# Channel footprint of a line of stored charge: a worked problem

## Problem

A gate stack of thickness $t$ separates a metal gate from a strongly inverted electron channel at the surface of germanium. A line of stored electrons lies in the stack at height $z$ above the channel, parallel to the channel plane and perpendicular to the source–drain direction.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Stack thickness | $t$ | 10 nm | given |
| Height of the line | $z$ | 4 nm | given |
| Distance to a neighbouring storage site | $p$ | 20 nm | given |
| Relative permittivity of the stack | $\varepsilon_r$ | 7 | assumed |
| Stored electrons per unit length | $N$ | 0.5 nm⁻¹ | assumed |
| Inversion density without stored charge | $n_0$ | 10¹³ cm⁻² | assumed |
| Density of states of the channel, part (e) | $D$ | 2 × 10¹⁴ eV⁻¹ cm⁻² | assumed |
| Static dielectric constant of germanium, part (e) | $\varepsilon_{r,s}$ | 16.2 | compiled value at 300 K (Ioffe Institute) |

Results that contain an assumed parameter belong to this model cell.

Premises:

1. The stack is a uniform, isotropic, linear dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
2. The stored charge is a fixed, continuous, infinitely long line of zero cross-section.
3. Gate and channel are infinite parallel planes. The gate is an ideal conductor. The voltages on the gate and on the channel contacts are the same before and after the charge is stored.
4. In parts (a) to (d) the inversion layer is an ideal conductor: an equipotential sheet of zero thickness that exchanges electrons with its contacts.

Tasks:

**(a)** Derive the surface charge density that the line induces in the channel.

**(b)** Find the fractions of the stored charge that are imaged in the channel and in the gate.

**(c)** Find the peak of the footprint, its full width at half maximum, its equivalent width, its root-mean-square extent, the width of the strip that holds the share $P$ = 0.9 of the channel's induced charge, and the decay length of its tail. Compare with lines at heights of 2.0 nm and 8.0 nm.

**(d)** Find the electron density under the line, the line density at which it reaches zero, and the gate-voltage step that restores it to $n_0$. Find the extra step required by an identical line at distance $p$.

**(e)** Replace premise 4 by a sheet of finite density of states $D$ on a germanium half-space. Recompute the channel fraction, the peak and the gate-voltage step.

## Solution

### Conventions

SI units; $q>0$ is the elementary charge. The coordinate $x$ runs along the channel and $y$ is the height. The channel is at $y=0$, the gate at $y=t$, the line at $(x,y)=(0,z)$ with $0<z<t$. Nothing depends on the third coordinate.

The line carries the charge $\lambda=-qN$ per unit length, here −8.01 × 10⁻¹¹ C/m. The stack permittivity is $\varepsilon$ = 6.20 × 10⁻¹¹ F/m.

Electrostatics is linear, so the state with stored charge is the state without it plus a change. Below, $\phi$ is the change in potential and $\sigma$ the change in the channel's charge per unit area. The **footprint** $f(x)$ is the induced density per unit stored charge, with the sign reversed:

$$\sigma(x)=-\lambda f(x).$$

It has the dimension of an inverse length. The height enters through the angle

$$\theta=\frac{\pi z}{t},\qquad 0<\theta<\pi .$$

Here $\theta$ = 1.26 rad, $\sin\theta$ = 0.951, $\cos\theta$ = 0.309 and $\cot(\theta/2)$ = 1.376.

### (a) Induced density

By premises 1 to 4 the change in potential obeys

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=-\frac{\lambda}{\varepsilon}\,\delta(x)\,\delta(y-z),\tag{1}$$

with $\phi=0$ at $y=0$ and $y=t$, and $\phi\to0$ for $|x|\to\infty$.

Expand in sines that vanish on both planes:

$$\phi=\sum_{m=1}^{\infty}\phi_m(x)\sin\frac{m\pi y}{t},\qquad \delta(y-z)=\frac{2}{t}\sum_{m=1}^{\infty}\sin m\theta\,\sin\frac{m\pi y}{t}.$$

The sines are orthogonal, so each amplitude obeys its own equation:

$$\phi_m''-\left(\frac{m\pi}{t}\right)^2\phi_m=-\frac{2\lambda}{\varepsilon t}\sin m\theta\;\delta(x).$$

The continuous solution that decays on both sides is $\phi_m=A_m e^{-m\pi|x|/t}$. Its slope jumps by $-2A_m m\pi/t$ at $x=0$. This jump must equal the coefficient of $\delta(x)$, which gives $A_m=\lambda\sin m\theta/(m\pi\varepsilon)$. Hence

$$\phi(x,y)=\frac{\lambda}{\pi\varepsilon}\sum_{m=1}^{\infty}\frac{\sin m\theta}{m}\,\sin\frac{m\pi y}{t}\;e^{-m\pi|x|/t}.\tag{2}$$

The channel is an equipotential, so the field beneath it does not change. Gauss's law at its upper face gives $\sigma=-\varepsilon\,\partial\phi/\partial y$ at $y=0$. With (2),

$$f(x)=\frac1t\sum_{m=1}^{\infty}r^m\sin m\theta,\qquad r=e^{-\pi|x|/t}.\tag{3}$$

For $x\neq0$ we have $r<1$, and the sum is the imaginary part of a convergent geometric series:

$$\sum_{m=1}^{\infty}r^m\sin m\theta=\operatorname{Im}\frac{re^{i\theta}}{1-re^{i\theta}}=\frac{r\sin\theta}{1-2r\cos\theta+r^2}.$$

Divide numerator and denominator by $r$ and use $r+1/r=2\cosh(\pi x/t)$:

$$\boxed{f(x)=\frac{\sin(\pi z/t)}{2t\,[\cosh(\pi x/t)-\cos(\pi z/t)]}}\tag{4}$$

The line does not touch the channel, so the surface field is continuous and (4) holds at $x=0$ as well.

Consequences:

- The footprint is positive, even in $x$, and falls monotonically with $|x|$. Stored electrons induce positive charge, that is, they remove inversion electrons.
- The permittivity has cancelled. The footprint is fixed by $t$ and $z$; under premise 4 no property of germanium enters it.

### (b) Division of the induced charge

Put $u=\pi x/t$. The identity $\cosh u-\cos\theta=2[\sinh^2(u/2)+\sin^2(\theta/2)]$ gives

$$\frac{d}{du}\arctan\left[\cot\frac\theta2\,\tanh\frac u2\right]=\frac{\sin\theta}{2(\cosh u-\cos\theta)}=t\,f .$$

The fraction of the stored charge imaged in the strip $|x|<a$ is therefore

$$Q(a)=\int_{-a}^{a}f\,dx=\frac2\pi\arctan\left[\cot\frac\theta2\,\tanh\frac{\pi a}{2t}\right].\tag{5}$$

For $a\to\infty$ the hyperbolic tangent tends to 1, and $\arctan[\cot(\theta/2)]=(\pi-\theta)/2$. The channel fraction is

$$\boxed{\eta=\int_{-\infty}^{\infty}f\,dx=1-\frac zt}\tag{6}$$

Reflection in the mid-plane of the stack exchanges gate and channel and replaces $z$ by $t-z$, or $\theta$ by $\pi-\theta$. The footprint on the gate is thus (4) with the sign of the cosine reversed, and its integral is $z/t$. The two fractions add to 1: the total induced charge is $-\lambda$ per unit length.

Numbers:

- Channel: $\eta$ = 1 − (4 nm)/(10 nm) = 0.60.
- Gate: $z/t$ = 0.40.
- Per unit length of the line, the channel loses $\eta N$ = 0.30 electrons per nm and the gate loses 0.20 electrons per nm.

### (c) Height and width of the footprint

**Peak.** Set $x=0$ in (4) and use $\sin\theta/(1-\cos\theta)=\cot(\theta/2)$:

$$f(0)=\frac{1}{2t}\cot\frac\theta2 .\tag{7}$$

So $f(0)$ = 1.376/(2 × 10 nm) = 0.0688 nm⁻¹.

**Full width at half maximum.** The footprint falls to half its peak where the denominator of (4) has doubled, at $\cosh(\pi x/t)=2-\cos\theta$. Hence

$$w_{1/2}=\frac{2t}{\pi}\operatorname{arcosh}(2-\cos\theta).\tag{8}$$

So $w_{1/2}$ = 6.37 nm × 1.117 = 7.11 nm.

**Equivalent width.** Define it as the width of a rectangle with the same peak and the same area as the footprint:

$$w_{\rm eq}=\frac{\eta}{f(0)}=2(t-z)\tan\frac\theta2 .\tag{9}$$

So $w_{\rm eq}$ = 0.60/(0.0688 nm⁻¹) = 8.72 nm.

**Root-mean-square extent.** The moments follow from the Fourier transform, defined by $\tilde g(k)=\int g(x)e^{-ikx}dx$. Equation (1) becomes

$$\frac{\partial^2\tilde\phi}{\partial y^2}-k^2\tilde\phi=-\frac\lambda\varepsilon\,\delta(y-z).$$

Let $y_<$ and $y_>$ be the smaller and the larger of $y$ and $z$. The solution that vanishes on both planes, is continuous at $y=z$ and has the slope jump $-\lambda/\varepsilon$ there is

$$\tilde\phi=\frac{\lambda}{\varepsilon}\,\frac{\sinh ky_<\;\sinh k(t-y_>)}{k\sinh kt}.$$

Gauss's law at $y=0$ then gives

$$\tilde f(k)=\frac{\sinh k(t-z)}{\sinh kt}.\tag{10}$$

Expand for small $k$:

$$\tilde f(k)=\left(1-\frac zt\right)\left[1-\frac{z(2t-z)}{6}k^2+O(k^4)\right].$$

The value at $k=0$ reproduces (6). For an even footprint, $\tilde f=\eta\,[1-\tfrac12k^2\langle x^2\rangle+O(k^4)]$, where the mean is taken with the weight $f/\eta$. Comparing coefficients,

$$x_{\rm rms}=\sqrt{\langle x^2\rangle}=\sqrt{\frac{z(2t-z)}{3}} .\tag{11}$$

So $\langle x^2\rangle$ = (4 nm)(16 nm)/3 = 21.3 nm², and $x_{\rm rms}$ = 4.62 nm.

**Strip holding the share $P$.** Solve $Q(a)=P\eta$ with (5):

$$2a=\frac{4t}{\pi}\operatorname{artanh}\left[\tan\frac\theta2\,\tan\frac{\pi P\eta}{2}\right].\tag{12}$$

For $P$ = 0.9 the bracket is 0.824, and the strip has the width $2a$ = 14.9 nm.

**Tail.** For $|x|\gg t/\pi$ the first term of (3) dominates:

$$f(x)\simeq\frac{\sin\theta}{t}\,e^{-\pi|x|/t}.\tag{13}$$

The decay length is $t/\pi$ = 3.18 nm, independent of $z$. The ratio of (4) to (13) is $1/(1-2r\cos\theta+r^2)$, which at $x=p$ equals 1.0012.

The exponential decay is due to the gate. Let $t\to\infty$ at fixed $x$ and $z$. Then $\sin\theta\to\pi z/t$ and the bracket in (4) tends to $\pi^2(x^2+z^2)/2t^2$, so

$$f(x)\to\frac{z}{\pi(x^2+z^2)} .\tag{14}$$

Without a gate the channel takes the whole induced charge, and the tail falls as $1/x^2$.

**Dependence on height.** Equations (6), (7), (8) and (11) at fixed $t$:

| $z$ (nm) | $\eta$ | $f(0)$ (nm⁻¹) | $w_{1/2}$ (nm) | $x_{\rm rms}$ (nm) |
|---|---|---|---|---|
| 2.0 | 0.80 | 0.154 | 3.87 | 3.46 |
| 4.0 | 0.60 | 0.0688 | 7.11 | 4.62 |
| 8.0 | 0.20 | 0.0162 | 10.8 | 5.66 |

On $0<\theta<\pi$ the function $\cot(\theta/2)$ decreases and $2-\cos\theta$ increases. Raising the line therefore lowers the peak and widens the footprint. The width is bounded: as $z\to t$, $w_{1/2}\to(2t/\pi)\operatorname{arcosh}3$ = 11.2 nm.

Compared with the line at $z$ = 4 nm, the line at 2 nm leaves a taller, narrower footprint and the line at 8 nm a lower, wider one, as the plot of (4) at fixed $t$ = 10 nm shows. The area under each curve is the channel fraction $\eta$, which falls from 0.80 for the lowest line to 0.20 for the highest. The tails of these two curves merge, because their heights add up to $t$ and so give the same $\sin\theta$ in (13).

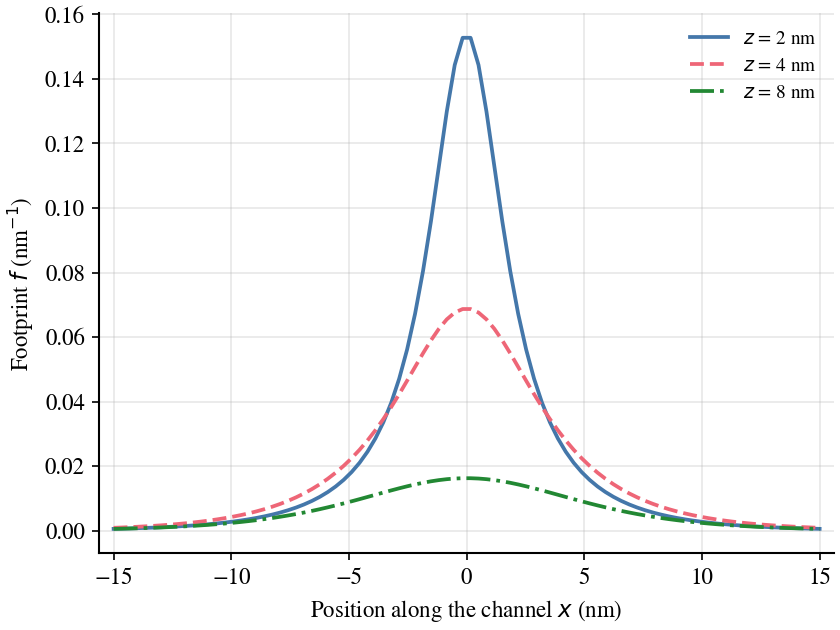

### (d) Electron density and gate voltage

**Density under the line.** The electron density changes by $-\sigma/q$. With $\sigma=-\lambda f$ and $\lambda=-qN$,

$$n(x)=n_0-Nf(x).\tag{15}$$

The largest deficit is at $x=0$:

$Nf(0)$ = 0.5 nm⁻¹ × 0.0688 nm⁻¹ = 0.0344 nm⁻² = 3.44 × 10¹² cm⁻².

This is 34.4 % of $n_0$ and leaves $n(0)$ = 6.56 × 10¹² cm⁻².

The profile, from (4), (5) and (15):

| $x$ (nm) | $f$ (nm⁻¹) | $Q(x)/\eta$ | $n$ (cm⁻²) |
|---|---|---|---|
| 0 | 0.0688 | 0 | 6.56 × 10¹² |
| 2.0 | 0.0531 | 0.421 | 7.34 × 10¹² |
| 5.0 | 0.0216 | 0.779 | 8.92 × 10¹² |
| 10.0 | 0.00421 | 0.956 | 9.79 × 10¹² |
| 20.0 | 1.78 × 10⁻⁴ | 0.998 | 9.99 × 10¹² |

**Limiting line density.** Premise 4 requires electrons at every $x$, so $n(0)>0$ is a necessary condition. By (7) and (15) it reads

$$N<N_c=\frac{n_0}{f(0)}=2t\,n_0\tan\frac\theta2 .\tag{16}$$

So $N_c$ = (0.100 nm⁻²)/(0.0688 nm⁻¹) = 1.45 nm⁻¹. The cell has $N/N_c$ = 0.344 and meets the condition.

**Restoring step.** The stack capacitance per unit area is $C=\varepsilon/t$ = 0.00620 F/m². A gate step $\Delta V$ adds the uniform electron density $C\Delta V/q$. The step that brings $n(0)$ back to $n_0$ is

$$\Delta V_0=\frac{qNf(0)}{C}=\frac{qN}{2\varepsilon}\cot\frac\theta2 .\tag{17}$$

So $\Delta V_0$ = (0.00551 C/m²)/(0.00620 F/m²) = 0.889 V. It is positive for stored electrons. After this step $n(x)\ge n_0$ along the whole channel.

**Comparison with a uniform sheet.** Spread the same charge per storage site into an infinite sheet of $N/p$ electrons per unit area at the same height. The sheet is a superposition of lines, so by (6) it removes the uniform density $\eta N/p$. Its restoring step is

$$\Delta V_{\rm sheet}=\frac{q\eta N}{pC}=\frac{qN(t-z)}{\varepsilon p},\qquad \frac{\Delta V_0}{\Delta V_{\rm sheet}}=\frac{p}{w_{\rm eq}} .$$

So $\Delta V_{\rm sheet}$ = 0.388 V, and the ratio is 2.29. Since $p>w_{\rm eq}$, the single line lowers the density beneath it more than the sheet does.

**Neighbouring line.** An identical line at $x=p$ adds the deficit $Nf(p)$ at $x=0$. The extra step needed there is

$$\Delta V_p=\Delta V_0\,\frac{f(p)}{f(0)}=\Delta V_0\,\frac{1-\cos\theta}{\cosh(\pi p/t)-\cos\theta}.\tag{18}$$

So $f(p)/f(0)$ = 0.00258 and $\Delta V_p$ = 2.30 mV. Without a gate, (14) gives $f(p)/f(0)=z^2/(p^2+z^2)$ = 0.0385. The gate reduces the relative interference at this distance by a factor of 14.9.

### (e) Channel with a finite density of states

Premise 4 is replaced by two others:

5. The channel is a sheet of zero thickness with a constant density of states $D=dn/d\mu$, where $\mu$ is the Fermi level measured from the band edge. The contacts hold the electrochemical potential fixed.
6. The germanium at $y<0$ is a dielectric half-space of permittivity $\varepsilon_s=\varepsilon_{r,s}\varepsilon_0$, whose depletion charge does not change.

**Response of the sheet.** Let $\psi(x)$ be the change in potential at $y=0$. The band edge moves by $-q\psi$, so $\mu$ rises by $q\psi$ and the electron density by $qD\psi$. Thus

$$\sigma=-C_q\psi,\qquad C_q=q^2D .\tag{19}$$

The quantum capacitance is $C_q$ = 0.320 F/m².

**Field.** Add to the solution of part (c) a source-free solution that equals $\tilde\psi$ on the channel, vanishes on the gate and decays into the germanium:

$$\tilde\psi\,\frac{\sinh k(t-y)}{\sinh kt}\quad(0<y<t),\qquad \tilde\psi\,e^{|k|y}\quad(y<0).$$

Gauss's law now has a contribution from each face of the sheet:

$$\tilde\sigma=-\varepsilon\,\frac{\partial\tilde\phi}{\partial y}\bigg|_{0^+}+\varepsilon_s\frac{\partial\tilde\phi}{\partial y}\bigg|_{0^-}=-\lambda\tilde f+\left(\varepsilon k\coth kt+\varepsilon_s|k|\right)\tilde\psi .$$

Eliminate $\tilde\psi$ with (19) and write $\sigma=-\lambda f_q$ for the new footprint:

$$\tilde f_q(k)=G(k)\,\tilde f(k),\qquad G(k)=\frac{1}{1+\ell\,k\coth kt+\ell_s|k|},\tag{20}$$

with the screening lengths $\ell=\varepsilon/C_q$ = 0.193 nm and $\ell_s=\varepsilon_s/C_q$ = 0.448 nm. For $D\to\infty$ both lengths vanish, $G\to1$, and (4) is recovered.

**Channel fraction.** For $k\to0$, $k\coth kt\to1/t$, so

$$\eta_q=\tilde f_q(0)=\frac{1-z/t}{1+\ell/t}.\tag{21}$$

So $\eta_q$ = 0.60/1.019 = 0.589. The permittivity of germanium drops out of the total.

**Peak.** The transform (20) is positive and even, so the inverse transform is largest at $x=0$. With $\kappa=kt$,

$$f_q(0)=\frac{1}{\pi t}\int_0^\infty\frac{\sinh[\kappa(1-z/t)]}{\sinh\kappa}\;\frac{d\kappa}{1+(\ell/t)\,\kappa\coth\kappa+(\ell_s/t)\,\kappa}.\tag{22}$$

Numerical integration gives 1.86 for the integral, against $(\pi/2)\cot(\theta/2)$ = 2.16 for the ideal conductor. So $f_q(0)$ = 1.86/(π × 10 nm) = 0.0591 nm⁻¹.

**Restoring step.** A uniform gate step is the case $k=0$, in which the field in the germanium does not change. The added electron charge per unit area has the magnitude $C_q\psi=C(\Delta V-\psi)$. Eliminating $\psi$ and using $C/C_q=\ell/t$ gives $C\Delta V/(1+\ell/t)$. Setting this equal to $qNf_q(0)$,

$$\Delta V_{0,q}=\frac{qNf_q(0)}{C}\left(1+\frac\ell t\right).\tag{23}$$

So $\Delta V_{0,q}$ = (0.00474 C/m²) × 1.019/(0.00620 F/m²) = 0.779 V.

**Direction of the changes.** For $k\ne0$, $kt\coth kt>1$, so $G(k)<G(0)=1/(1+\ell/t)$. It follows that $f_q(0)<G(0)f(0)$, while $\eta_q=G(0)\eta$. The peak therefore drops by a larger factor than the total. The equivalent width $\eta_q/f_q(0)$ exceeds (9), and the step (23) is smaller than (17). In this model cell the total drops by 1.9 % and the peak by 14 %.

## Results

| Quantity | Ideal conductor (premises 1–4) | Finite density of states (premises 1–3, 5, 6) |
|---|---|---|
| Channel fraction | 0.600 | 0.589 |
| Peak of the footprint (nm⁻¹) | 0.0688 | 0.0591 |
| Equivalent width (nm) | 8.72 | 9.95 |
| Electron density under the line (cm⁻²) | 6.56 × 10¹² | 7.04 × 10¹² |
| Restoring gate step (V) | 0.889 | 0.779 |

Each column holds under the premises named in its heading and for a positive electron density under the line, a condition that both columns meet.